Two smooth oxide-like spheres touch, the upper one held fixed. Their surfaces stop 0.4 nm apart, at the left edge of each panel. The black curve is the van der Waals attraction, calculated for rigid spheres. I'd like us to find something that has no axis here: the energy it takes to part them.

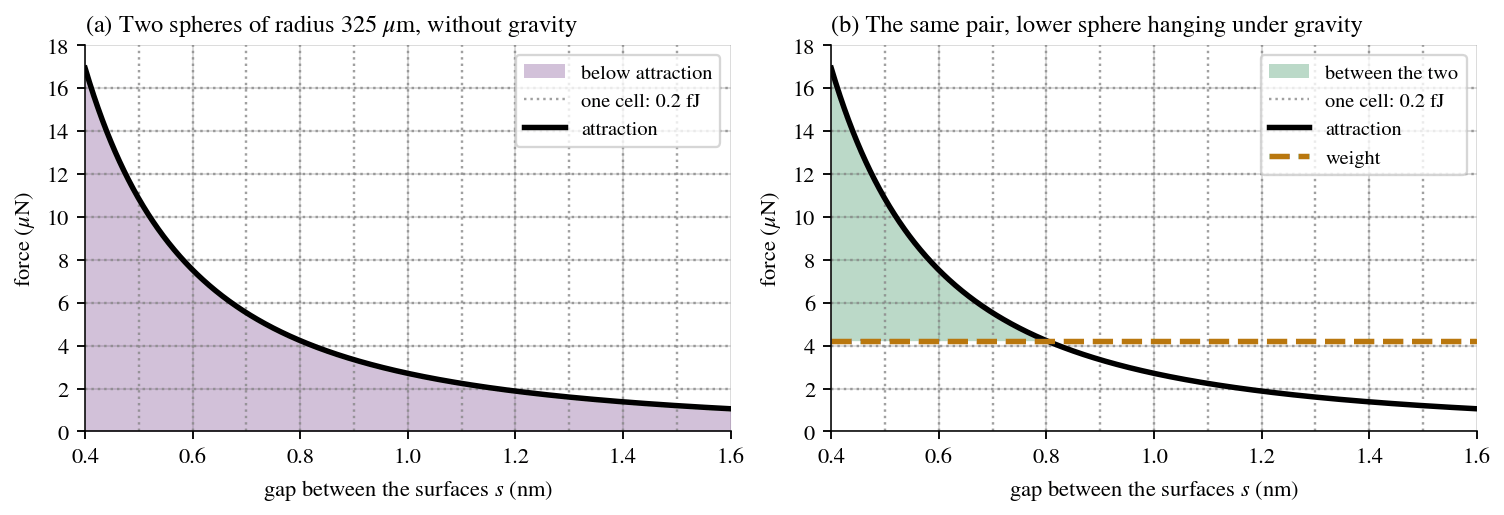

Force times distance is energy, so energy is area. Each dotted cell is 0.1 nm wide and 2 µN high, which makes 0.2 fJ.

Start on the right, with the green region. Here the lower sphere hangs under its own weight, the dashed line. Follow the black curve down to where it meets that line. Up to that gap you have to help the sphere along; beyond it, the sphere falls by itself. So the green area is the whole barrier against falling. Count its cells, joining the cut ones into whole ones, and multiply by 0.2 fJ. Keep your number.

Could heat supply that? At 450 K, a plausible temperature for coating such a powder, $k_BT$ is about $6.2\times10^{-21}$ J. One single cell is then worth about 32,000 $k_BT$. You have several cells, so your count could be badly off and the answer would still be no.

Now the left panel, with gravity switched off. Count the purple cells too. This time the curve never meets a line that ends the job, and the area continues past the edge of the panel. We can still get the missing piece. The attraction falls as $1/s^2$, where $s$ is the gap, so the area beyond any gap equals the force there times the gap itself. Read the curve's height at the right edge, multiply by 1.6 nm, and add the result to your purple total.

Put your two energies side by side. The green one should be about a quarter of the other. Yet at contact the weight is itself only a quarter of the attraction: compare the dashed line with the top of the curve. A quarter of the force has removed three quarters of the energy.

The right panel shows how. Gravity pays for the strip under the dashed line, from contact to the crossing. It also spares you everything under the black curve to the right of the crossing, and that long, low tail is the larger saving of the two. A weak force that never fades wins at large gaps over a strong one that does.

All this belongs to perfectly smooth spheres. Let one bump of 100 nm radius make the contact, and the attraction drops to roughly 0.01 µN. Look where that would lie on the right panel: far below the dashed line from the very start. There is no green area left to count, and the sphere simply falls.